# Film resistance of a perforated microphone backplate

## Result and conventions

A diaphragm faces a fixed, perforated backplate across a gas film.

- $g$: film thickness, uniform over the plate.
- $S$: diaphragm area facing the backplate, **holes included**.
- $n$: number of equal circular holes.
- $q$: hole area divided by $S$, with $0<q<1$.
- $\mu$: dynamic viscosity of the gas.
- $v$: diaphragm speed, positive when the gap closes, so $\dot g=-v$.
- $p$: pressure in excess of ambient.
- $F$: force of the excess pressure on the diaphragm, positive when it opposes closing.

The mechanical film resistance is $R_f=F/v$, in N s/m. The claim is

$$R_f=\frac{12\mu S^2}{\pi n g^3}\,B(q),\qquad B(q)=\frac q2-\frac{q^2}{8}-\frac{\ln q}{4}-\frac38 .$$

**Cell.** The holes form a regular array, and the diaphragm moves as a piston. Each hole drains an equal share $S/n$ of the area. Replace that share by a disc of the same area, with the hole at its centre:

$$\pi b^2=\frac Sn,\qquad \pi a^2=q\,\frac Sn,\qquad q=\frac{a^2}{b^2}.$$

Here $a$ is the hole radius and $b$ the cell radius. Neighbouring cells are equivalent, so no gas crosses $r=b$. The hole region $r<a$ is at ambient pressure: $p=0$ there.

**Thin film.** Let $L$ be the smaller of $a$ and $b-a$, and take $g\ll L$. Let $u$ be the scale of the radial velocity.

- Viscous force density from gradients across the film: $\mu u/g^2$.
- Viscous force density from gradients along the film: $\mu u/L^2$. It is smaller by the factor $(g/L)^2$ and is dropped.
- By continuity the normal velocity has scale $ug/L$. The pressure difference across the film is then of order $\mu u/L$, against $\mu uL/g^2$ along it. The ratio is again $(g/L)^2$, so $p=p(r)$.

Set $z=0$ on the backplate and $z=g$ on the diaphragm.

## Route A: pressure field, then force

**Step 1. Velocity profile.** Without inertia, the radial momentum balance is

$$\mu\,\frac{\partial^2u_r}{\partial z^2}=\frac{dp}{dr}.$$

Integrate twice, with $u_r=0$ at $z=0$ and $z=g$:

$$u_r=-\frac{1}{2\mu}\frac{dp}{dr}\,z(g-z).$$

**Step 2. Flux.** The outward volume flux per unit width is

$$U=\int_0^g u_r\,dz=-\frac{g^3}{12\mu}\frac{dp}{dr},$$

since $\int_0^g z(g-z)\,dz=g^3/6$.

**Step 3. Volume balance.** For an incompressible gas,

$$\dot g+\frac1r\frac{d(rU)}{dr}=0 .$$

Insert $\dot g=-v$ and the flux:

$$\frac1r\frac{d}{dr}\!\left(r\frac{dp}{dr}\right)=-\frac{12\mu v}{g^3}.$$

**Step 4. First integration.** Multiply by $r$ and integrate:

$$r\frac{dp}{dr}=-\frac{6\mu v}{g^3}r^2+C .$$

No flux at $r=b$ means $dp/dr=0$ there, so $C=6\mu vb^2/g^3$ and

$$\frac{dp}{dr}=\frac{6\mu v}{g^3}\,\frac{b^2-r^2}{r}.$$

For $v>0$ the pressure rises away from the hole, and the gas flows inward.

**Step 5. Second integration.** With $p(a)=0$,

$$p(r)=\frac{6\mu v}{g^3}\left[b^2\ln\frac ra-\frac{r^2-a^2}{2}\right].$$

**Step 6. Force on one cell.** The hole region contributes nothing, so

$$F_1=2\pi\int_a^b p\,r\,dr .$$

The two integrals needed are

$$\int_a^b r\ln\frac ra\,dr=\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4},$$

$$\int_a^b\frac{r^2-a^2}{2}\,r\,dr=\frac{(b^2-a^2)^2}{8}.$$

Hence

$$F_1=\frac{12\pi\mu v}{g^3}\left[\frac{b^4}{2}\ln\frac ba-\frac{b^2(b^2-a^2)}{4}-\frac{(b^2-a^2)^2}{8}\right].$$

**Step 7. Insert the area fraction.** Use $a^2=qb^2$ and $\ln(b/a)=-\tfrac12\ln q$:

$$F_1=\frac{12\pi\mu vb^4}{g^3}\left[-\frac{\ln q}{4}-\frac{1-q}{4}-\frac{(1-q)^2}{8}\right].$$

The polynomial part expands to

$$-\frac14+\frac q4-\frac18+\frac q4-\frac{q^2}{8}=\frac q2-\frac{q^2}{8}-\frac38 .$$

So the bracket is $B(q)$.

**Step 8. Sum the cells.** The $n$ forces add. With $b^2=S/(\pi n)$,

$$n\pi b^4=n\pi\,\frac{S^2}{\pi^2n^2}=\frac{S^2}{\pi n},$$

$$R_f=\frac{nF_1}{v}=\frac{12\mu S^2}{\pi ng^3}\,B(q).$$

## Route B: least dissipation, then power balance

This route solves no equation for the pressure. It finds the flow by minimising the viscous heat production, and the force from the power that supplies this heat.

**Premise.** Helmholtz's minimum-dissipation theorem: take inertialess flow of an incompressible Newtonian fluid of uniform viscosity, without body forces. Among all divergence-free fields with the prescribed boundary velocities, the actual flow dissipates least. A velocity component stays free in the comparison where the matching component of the traction vanishes.

In the cell the velocity is prescribed on both plates. The normal velocity vanishes on $r=b$, and symmetry removes the shear traction there. The edge $r=a$ is free of traction to leading order in $g/L$.

**Step 1. Flux from kinematics.** Gas displaced between $r$ and $b$ must pass inward through the circle of radius $r$. Let $J$ be the inward volume flux per unit width:

$$2\pi rJ=\pi(b^2-r^2)v,\qquad J(r)=\frac{(b^2-r^2)v}{2r}.$$

This fixes the mean of $J$ around the circle. A variation of $J$ with angle would raise $\int J^2d\theta$ at fixed mean, and an azimuthal velocity would add its own heat. By Step 2 the least dissipation per area grows as $J^2$, so the minimising flow is radial and independent of angle.

**Step 2. Least dissipation at given flux.** Let $s(z)$ be the inward velocity at radius $r$, with $s(0)=s(g)=0$ and $\int_0^g s\,dz=J$. To leading order in $g/L$ the heat produced per unit plate area and time is

$$\Phi=\mu\int_0^g\left(\frac{ds}{dz}\right)^2dz .$$

Integrate the flux by parts. The boundary terms vanish:

$$J=-\int_0^g\left(z-\frac g2\right)\frac{ds}{dz}\,dz .$$

The Cauchy–Schwarz inequality gives

$$J^2\le\int_0^g\left(z-\frac g2\right)^2dz\;\int_0^g\left(\frac{ds}{dz}\right)^2dz=\frac{g^3}{12}\,\frac{\Phi}{\mu}.$$

Therefore

$$\Phi\ge\frac{12\mu J^2}{g^3}.$$

Equality requires $ds/dz\propto z-g/2$. With the wall and flux conditions this is

$$s=\frac{6J}{g^3}\,z(g-z).$$

The parabola thus follows from the minimum. A trial profile $s\propto z^2(g-z)^2$ with the same flux gives $\Phi=$ 17.1 $\mu J^2/g^3$, which lies above the bound.

**Step 3. Heat produced in one cell.**

$$D_1=2\pi\int_a^b\frac{12\mu J^2}{g^3}\,r\,dr=\frac{6\pi\mu v^2}{g^3}\int_a^b\frac{(b^2-r^2)^2}{r}\,dr .$$

Substitute $t=r^2/b^2$, so that $dr/r=dt/(2t)$:

$$D_1=\frac{3\pi\mu v^2b^4}{g^3}\int_q^1\frac{(1-t)^2}{t}\,dt .$$

Expand the integrand as $1/t-2+t$:

$$\int_q^1\frac{(1-t)^2}{t}\,dt=-\ln q-2(1-q)+\frac{1-q^2}{2}=-\ln q-\frac32+2q-\frac{q^2}{2}=4B(q).$$

Hence

$$D_1=\frac{12\pi\mu v^2b^4}{g^3}\,B(q).$$

**Step 4. Power balance.** The agent that drives the diaphragm supplies $F_1v$ per cell. The backplate is at rest and receives no work. No power crosses $r=b$, where the normal velocity and the shear traction vanish. None crosses $r=a$, where the traction vanishes. Without inertia no kinetic energy is stored. So $F_1v=D_1$, and

$$R_f=\frac{nD_1}{v^2}=\frac{12\pi n\mu b^4}{g^3}\,B(q)=\frac{12\mu S^2}{\pi ng^3}\,B(q),$$

with $b^2=S/(\pi n)$ in the last step.

## What each route assumes

**Shared premises**

- Piston motion, uniform gap and stroke small against $g$.
- Equal cells, each replaced by a disc of equal area.
- Thin film: $(g/L)^2\ll1$.
- Newtonian gas of uniform viscosity, with no slip at the plates.
- Incompressible flow without inertia.
- Ambient pressure in the hole region, and no losses there.

**Route A alone**

- The radial momentum balance holds at each point of the film.
- The pressure is fixed at the hole edge, $p(a)=0$, and its slope at the cell edge, $p'(b)=0$.
- The force is the integral of the pressure over the diaphragm.

**Route B alone**

- Helmholtz's theorem selects the flow, in place of the local momentum balance.
- The flux follows from volume conservation and the closed cell edge.
- The force follows from energy conservation, in place of the pressure integral.

**Relaxing the hole condition.** Let the hole region have a uniform excess pressure $p_h$ in place of zero.

- Route A: $p_h$ adds to the pressure over the whole cell, hole region included. The force grows by $p_h\pi b^2$.
- Route B: gas leaves the cell at the rate $\pi b^2v$ against $p_h$. The power grows by $p_h\pi b^2v$, hence the force by $p_h\pi b^2$.

Both routes give $R_f+p_hS/v$ for the whole plate.

## Checks and scaling

**Sign and trend.** The integral form

$$B(q)=\frac14\int_q^1\frac{(1-t)^2}{t}\,dt$$

is positive for $0<q<1$. Its derivative is $-(1-q)^2/(4q)$, so $R_f$ falls as the holes grow at fixed $S$, $n$ and $g$.

**Narrow ring.** Let $w=b-a\ll b$. Then $q=(1-w/b)^2$ and $B\to\tfrac23(w/b)^3$, so

$$\frac{F_1}{v}\to\frac{8\pi\mu bw^3}{g^3}.$$

Compare a straight strip of width $w$, closed on one side and open on the other. At distance $y$ from the open side,

$$p=\frac{12\mu v}{g^3}\left(wy-\frac{y^2}{2}\right),\qquad \int_0^wp\,dy=\frac{4\mu vw^3}{g^3}.$$

Times the length $2\pi b$, this is the same force.

The full $B(q)$ keeps rising as the holes shrink, while the narrow-ring form levels off towards 2/3. Both are plotted against $q$, the only variable in $B$, with $w/b=1-\sqrt q$ inserted in the narrow-ring form. At $q=$ 0.25 the two are still close, 0.0888 for the full expression and 0.0833 for the narrow ring.

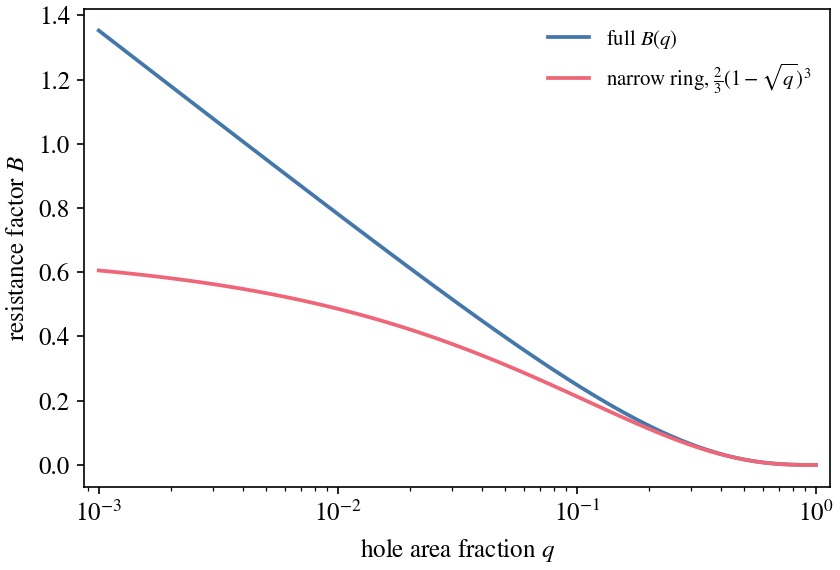

**Number of holes.** At fixed $S$, $q$ and $g$, $R_f\propto1/n$. Four times as many holes of half the radius keep $q$ and divide the resistance by four.

## Model microphone in air at 400 K

**Given:** $S=$ 1 mm², $n=$ 100, $g=$ 2 µm, $q=$ 0.25, ambient pressure 100000 Pa, frequencies up to 10000 Hz.

**Assumed for the model gas:** viscosity $\mu=$ 2.3 × 10⁻⁵ Pa s and mean molecular mass 29 amu. The numbers below are the model's.

**Geometry.** $b=$ 56.4 µm and $a=$ 28.2 µm. The thin-film ratio $(g/L)^2$ is 0.0050.

**Resistance.** $B=$ 0.0888, hence $R_f=$ 0.00975 N s/m. At a speed of 1 mm/s the film force is 9.75 × 10⁻⁶ N.

**Test of the dropped terms at the highest frequency.** Let $\omega$ be the angular frequency.

- *Stroke.* The displacement amplitude divided by the gap is $v/(\omega g)=$ 0.0080 for a speed amplitude of 1 mm/s.
- *Inertia.* The ideal-gas law gives the density $\rho=$ 0.872 kg/m³. For the mean velocity $\bar u$, acceleration needs the force density $\rho\omega\bar u$, and the viscous profile needs $12\mu\bar u/g^2$. Their ratio is $\rho\omega g^2/(12\mu)=$ 7.9 × 10⁻⁴.
- *Compression.* For an isothermal ideal gas at ambient pressure $p_0$, storage takes up the volume rate $g\omega p/p_0$ per area, against the swept rate $v$. The pressure is highest at $r=b$, where the ratio is

$$\frac{g\omega\,p(b)}{p_0v}=\frac{6\mu\omega b^2}{p_0g^2}\left[-\frac{\ln q}{2}-\frac{1-q}{2}\right]=\text{0.022}.$$

**Thermal noise.** In equilibrium at temperature $T$, with $hf\ll k_BT$, Nyquist's theorem assigns to $R_f$ a one-sided force spectral density $4k_BTR_f$. Over the band $\Delta f$ from zero to 10000 Hz, the equivalent rms pressure on the diaphragm is

$$p_n=\frac{\sqrt{4k_BTR_f\,\Delta f}}{S}.$$

The formulas give, with the other data unchanged:

| $q$ | $B(q)$ | $R_f$ (N s/m) | $p_n$ (Pa) |
|---|---|---|---|
| 0.1 | 0.249 | 0.0274 | 0.00246 |
| 0.25 | 0.0888 | 0.00975 | 0.00147 |
| 0.4 | 0.0341 | 0.00374 | 9.09 × 10⁻⁴ |

Since $p_n\propto\sqrt{R_f}$ at fixed $S$, $T$ and $\Delta f$, the division of each hole into four at fixed $q$ halves the film's pressure noise.